Average Hamiltonian of π-pulse trains with finite pulses in dipolar solids

STATEMENT

Consider one grain of a model silicon powder that holds N ²⁹Si spins, treated as spins ½ with a common resonance offset and secular dipolar couplings. Two trains of rectangular π pulses of duration tp repeat the cycles

CPMG: τ – Y – 2τ – Y – τ
alternating: τ – Y – 2τ – Ȳ – τ

with cycle time tc = 4τ + 2tp. To first order in the offset and the couplings, the cycle average Hamiltonians are

H̄(CPMG) = (4τ Hzz − tp Hyy)/tc

H̄(alternating) = (4τ Hzz − tp Hyy)/tc − ωx Ix, with ωx = (4/π)(tp/tc)Ω.

The dipolar parts are equal. The offset cancels in CPMG at this order, while the alternating train keeps a transverse field, along −x for Ω > 0 and along +x for Ω < 0. If the alternating train starts with Ȳ instead, the field is reversed.

CONVENTIONS

Hamiltonians are divided by ħ and are angular frequencies. In the rotating frame the internal Hamiltonian is

H = Ω Iz + Hzz,

Haa = Σ(j<k) Bjk (3 Iaj Iak − Ij·Ik), a = x, y, z.

Here Ia is the sum of Iaj over the spins, and Ω and Bjk are constant in time. During a pulse the term s ω1 Iy is added, with ω1 tp = π, s = +1 for Y and s = −1 for Ȳ. The internal Hamiltonian acts during the pulses too.

Let λ be a common factor that scales Ω and all Bjk. The cycle propagator is written

U(tc) = U0 [1 − i tc H̄ + O(λ²)],

where U0 is the propagator of the pulses alone. Each spin ½ contributes −1 to U0 for two Y pulses and +1 for Y followed by Ȳ. Thus U0 is (−1)^N for CPMG and 1 for the alternating train. Either number cancels in UρU†.

CONSEQUENCE FOR THE ECHOES

For delta pulses the two trains are equivalent: the propagators exp(−iπIy) and exp(+iπIy) differ by the factor exp(−2πiIy) = (−1)^N, which cancels in UρU†. In agreement with this, both average Hamiltonians tend to Hzz as tp → 0 at fixed τ.

For finite pulses, start with magnetisation along y and record the normalised y signal S at the ends of the cycles, t = n tc. Under the average Hamiltonian,

S(t) = 1 − M t²/2 + O(t⁴),

M(alternating) − M(CPMG) = ωx².

The initial decays therefore differ whenever Ω and tp are nonzero. In a powder whose grains contribute with equal weight, the difference of the averaged M is the mean of ωx² over the grains.

EXAMPLE

Take tp = 20 µs and τ = 40 µs, so that tc = 200 µs. The grain is modelled by three spins with an assumed offset Ω = 3000 s⁻¹ and assumed couplings B12 = 400 s⁻¹, B13 = −200 s⁻¹ and B23 = 100 s⁻¹. The weights in the average Hamiltonian are 4τ/tc = 0.800 for Hzz and −tp/tc = −0.100 for Hyy. The transverse field of the alternating train is ωx = 382 s⁻¹.

The initial decay is set by √M = 449 s⁻¹ for CPMG and 589 s⁻¹ for the alternating train. After five cycles the signals are:

Train | full cycle propagator | average Hamiltonian
CPMG | 0.9015 | 0.9018
alternating | 0.8338 | 0.8330

The full propagator contains the offset and the couplings during the pulses to all orders. In this model the alternating train has the smaller echo after five cycles.

How does the echo after five cycles depend on the offset, and how far does the average Hamiltonian describe it? The figure shows S from the full propagator and from the average Hamiltonian against Ω for both trains, with tp = 20 µs, τ = 40 µs and the three couplings held fixed. The CPMG signal hardly changes, whereas that of the alternating train falls as Ω grows, and at large offsets the average Hamiltonian overstates this fall.

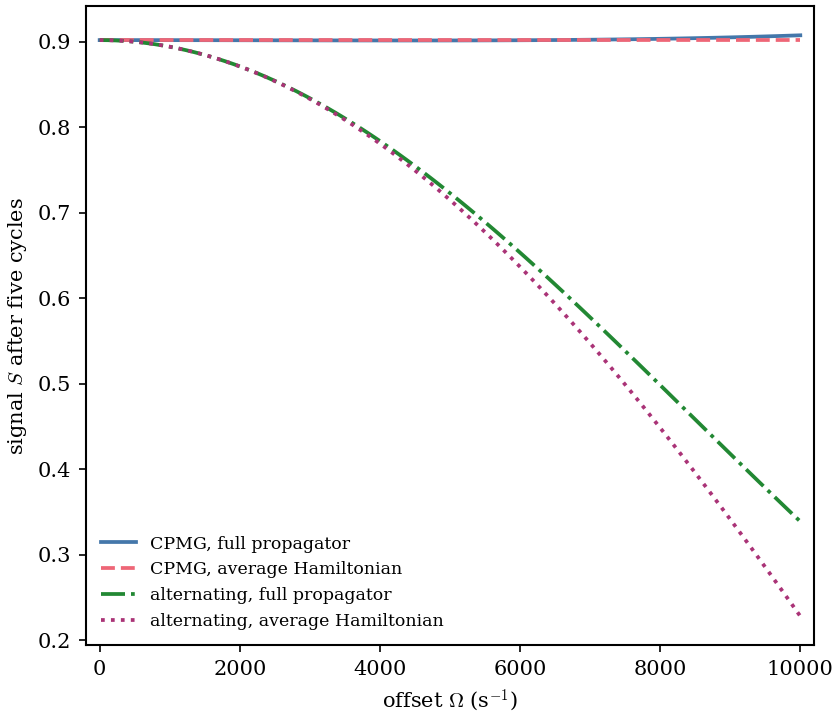

FIRST DERIVATION: TOGGLING FRAME

Let Urf(t) = exp(−iθ(t)Iy) be the propagator of the pulses alone. Write U = Urf V. Then V obeys

i dV/dt = H̃(t) V, H̃ = Urf† H Urf.

Integration over one cycle gives V(tc) = 1 − i∫H̃ dt + O(λ²). Hence tc H̄ is the integral of H̃ over the cycle. The angle θ runs as follows:

Interval | CPMG | alternating
first τ | 0 | 0
first pulse | 0 to π | 0 to π
2τ | π | π
second pulse | π to 2π | π to 0
last τ | 2π | 0

Offset. From [Iy, Iz] = iIx and [Iy, Ix] = −iIz it follows that

exp(iθIy) Iz exp(−iθIy) = Iz cos θ − Ix sin θ.

The free intervals contribute Ω Iz (τ − 2τ + τ) = 0. In each pulse θ changes at the constant rate ±π/tp, and the integral of cos θ over the pulse vanishes. The integral of −sin θ over the first pulse is −2tp/π. Over the second pulse it is +2tp/π for CPMG, where θ lies between π and 2π, and −2tp/π for the alternating train, where θ returns from π to 0. The sums are 0 and −4tp/π. Multiplication by Ω Ix and division by tc gives no offset term for CPMG and −ωx Ix for the alternating train.

Dipolar coupling. Inserting the rotated Iz of each spin into Hzz, and using that Ij·Ik is unchanged by a common rotation, gives

exp(iθIy) Hzz exp(−iθIy) = Hzz cos²θ + Hxx sin²θ − K sin θ cos θ,

K = 3 Σ(j<k) Bjk (Izj Ixk + Ixj Izk).

In the free intervals θ is a multiple of π, so they contribute 4τ Hzz. Over each pulse cos²θ and sin²θ both integrate to tp/2, and sin θ cos θ integrates to zero, for either sense of rotation. One pulse thus contributes tp (Hzz + Hxx)/2.

The definition of Haa gives Hxx + Hyy + Hzz = Σ Bjk (3 Ij·Ik − 3 Ij·Ik) = 0. One pulse therefore contributes −tp Hyy/2, and two contribute −tp Hyy. Division of 4τ Hzz − tp Hyy by tc completes the first derivation.

SECOND DERIVATION: CLOSED PROPAGATORS OF ONE SPIN AND ONE PAIR

For a finite number of spins the cycle propagator is analytic in Ω and the Bjk. Its first-order part is the sum of the parts obtained when one term of H is kept at a time. With one term kept, the propagator factorises: spins outside that term contribute their factor to U0. It suffices to solve one spin with an offset and one pair with a coupling.

One spin. With Pauli matrices σa and ωe = √(ω1² + Ω²), the pulse propagator is

P(s) = cos(ωe tp/2) − i sin(ωe tp/2) (s ω1 σy + Ω σz)/ωe.

Since ωe = ω1 + O(Ω²) and ω1 tp = π, this becomes

P(s) = −i (s σy + κ σz) + O(Ω²), κ = Ω/ω1 = Ω tp/π.

Let F(t) = exp(−iΩtσz/2) be the free propagator. Because σy F(t) = F(−t) σy, the free factors combine to F(τ)F(−2τ)F(τ) = 1 when κ is dropped. In the terms linear in κ they can be replaced by 1 at first order. With phases s1 and s2 in order of time,

U = −(s2 σy + κ σz)(s1 σy + κ σz) + O(Ω²)
= −s1 s2 − iκ (s2 − s1) σx + O(Ω²),

where σyσz = iσx = −σzσy was used.

For s1 = s2 = 1 this is −1, with no linear term. For s1 = 1 and s2 = −1 it is 1 + 2iκσx = 1 + 4iκIx. Comparison with 1 − i tc H̄ gives H̄ = −4κIx/tc = −ωx Ix.

One pair. Let S = I1 + I2 and B = B12. The singlet has Hzz = Hyy = 0 and is unaffected by the pulses. In the triplet, Sz² = 1/2 + 2 Iz1 Iz2 and I1·I2 = 1/4, so that

Hzz = B (3Sz²/2 − 1), Hyy = B (3Sy²/2 − 1).

Use the triplet states |x⟩, |y⟩, |z⟩ with Sa|a⟩ = 0, Sy|z⟩ = i|x⟩ and Sy|x⟩ = −i|z⟩. The couplings are diagonal:

State | Hzz | Hyy
|x⟩ | B/2 | B/2
|y⟩ | B/2 | −B
|z⟩ | −B | B/2

During a pulse |y⟩ is decoupled and acquires the factor exp(−iBtp/2). In the ordered basis |z⟩, |x⟩ the Hamiltonian is −B/4 + Q, with

Q = s ω1 Σ2 − (3B/4) Σ3,

where Σ2 and Σ3 are the second and third Pauli matrices in this basis. Since they anticommute, Q² = w² with w = √(ω1² + 9B²/16). The pulse propagator in this block is

exp(iBtp/4) [cos(w tp) − i sin(w tp) Q/w].

Here w tp = π + O(B²), so the block equals −exp(iBtp/4) + O(B²) for either sign of s. To first order each pulse is diagonal in the three states, as is free evolution. The factors of the cycle then multiply. The two minus signs cancel, and the total phases, written as exp(−iφ), are

φx = 4τ(B/2) − tp B/2
φy = 4τ(B/2) + tp B
φz = 4τ(−B) − tp B/2.

By the table these are the diagonal elements of 4τ Hzz − tp Hyy. The singlet has phase zero in both expressions. Summation over all pairs and all single-spin offsets reproduces the stated average Hamiltonians.

PROOF OF THE DECAY FORMULA

Under a constant H̄ the signal is

S(t) = Tr(Iy exp(−iH̄t) Iy exp(iH̄t))/Tr(Iy²).

Cyclic permutation under the trace shows that S is even in t. Its second derivative at t = 0 is Tr(A²)/Tr(Iy²) with A = [H̄, Iy], hence M = −Tr(A²)/Tr(Iy²).

The Hyy term commutes with Iy and drops out. For CPMG, A is the two-spin operator A0 = (4τ/tc)[Hzz, Iy]. For the alternating train, A = A0 − iωx Iz. The cross term Tr(A0 Iz) vanishes, because each term of A0 contains traceless operators on two different spins whereas Iz is a sum of one-spin operators. With Tr(Iz²) = Tr(Iy²), the remaining term adds ωx² to M.

WHAT EACH ROUTE ASSUMES

Both routes assume rectangular pulses with ω1 tp = π for every spin, opposite phases of equal amplitude, a time-independent H of the stated form, and truncation at first order in Ω and Bjk.

The toggling-frame route assumes that the pulses alone return the frame to its start up to a number. It uses the commutation relations of the spin components and treats all spins together. Apart from the value of U0, its steps do not use the spin quantum number ½.

The closed-propagator route assumes spins ½, whose one-spin and triplet problems reduce to two-by-two blocks. It also assumes that H is a sum of one-spin and pair terms, so that its first-order effects can be added. It needs a constant Hamiltonian within each pulse, but no toggling frame and no time integral.